# Two zeros, one plasmon

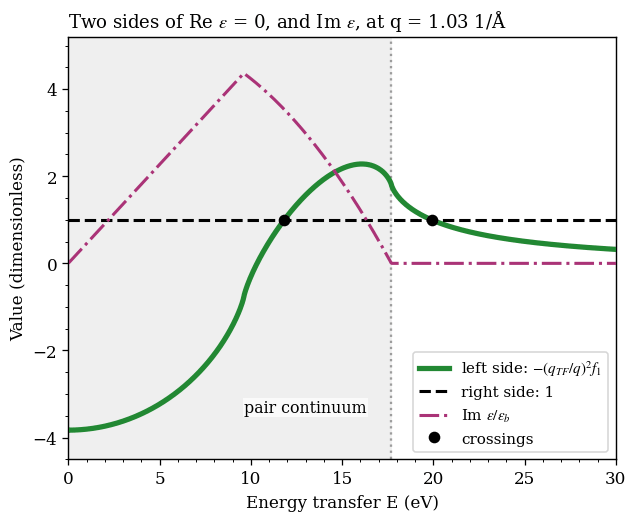

Fresh output for a uniform electron gas at roughly the density of aluminium's valence electrons: zero temperature, random-phase approximation, one fixed wave vector $q$. I wanted the plasmon energy, and the root finder gave me two.

The rule I learned, and still hear in seminars, is that a plasmon sits wherever the real part of the dielectric function $\varepsilon$ vanishes. The green curve is $1-\mathrm{Re}\,\varepsilon$ (the background constant $\varepsilon_b$ is 1 here), so each black dot is such a zero. By the rule, this gas has two plasmons at the same $q$.

What I notice is the direction of travel. Green climbs through the left dot and descends through the right one. It has to do something like this: it starts below the dashed line at zero energy and ends below it at high energy. If it crosses upward, it must come back down. The zeros arrive as a pair, whether or not there are two modes.

**Could the left one be a real plasmon, just heavily damped?** It lies in the grey band, where the field can lift single electrons out of the Fermi sea, leaving holes behind. Damping is therefore expected. But a damped mode should still leave a bump in what an electron-scattering experiment records, the loss function

$$L=\mathrm{Im}\left(-\frac{1}{\varepsilon}\right)=\frac{M}{(1-G)^2+M^2},$$

with $G$ the green value and $M$ the magenta one. So I test for a bump with three readings by eye.

- **Below the dot, at 10 eV:** $G\approx-0.3$, $M\approx4.2$, so $L\approx4.2/(1.3^2+4.2^2)\approx0.22$.
- **At the dot:** $G=1$, so $L$ is just $1/M$. Going straight up from the dot to magenta and taking the reciprocal, I get a little under 0.3.
- **Above the dot, at 15 eV:** $G\approx2.2$, $M\approx1.9$, so $L\approx1.9/(1.2^2+1.9^2)\approx0.38$.

The loss is higher on the far side than at the zero itself. These three readings show no peak centred on the left dot, only a rise going past it.

The reason is in the denominator. A loss peak needs $\varepsilon$ as a whole to be small, and at the left dot only its real part is. The imaginary part is still high on the magenta hill, so the electrons screen the field strongly instead of ringing on their own. By 15 eV the real part has moved away from zero, but magenta has dropped so far that $|\varepsilon|$ is smaller anyway.

Anyone who works with optical spectra has met this left-hand zero: a strong absorption line can drag $\mathrm{Re}\,\varepsilon$ down through zero near the line, and it comes back up through zero at higher energy, at the longitudinal mode. Here the absorption line is replaced by the broad hill of electron–hole pairs.

**Now the right dot.** Magenta lies flat on zero there, so both parts of $\varepsilon$ vanish together and $L$ becomes an infinitely sharp line. That is the plasmon. Its energy can be read straight down from the dot; its distance from the dotted line is the margin by which it escapes decay into single pairs.

How much of the response does it hold? The calculation gives this line 89 % of the total energy-weighted loss (the integral of $E\,L$ over energy $E$). The entire grey band, magenta hill included, shares the remaining 11 %. A large $\mathrm{Im}\,\varepsilon$ means strong absorption of the field inside the gas, but it can also mean weak loss for a charge fired through it, because the same large $\varepsilon$ screens that charge.

One caution before I quote the plasmon energy to anybody: exchange and correlation beyond this approximation are left out, and at this density they would pull the plasmon's dispersion noticeably lower.

Rule for my root finder, rewritten: accept a zero of $\mathrm{Re}\,\varepsilon$ as a sharp plasmon only if green is falling through the dashed line *and* magenta is close to zero at the same energy.

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
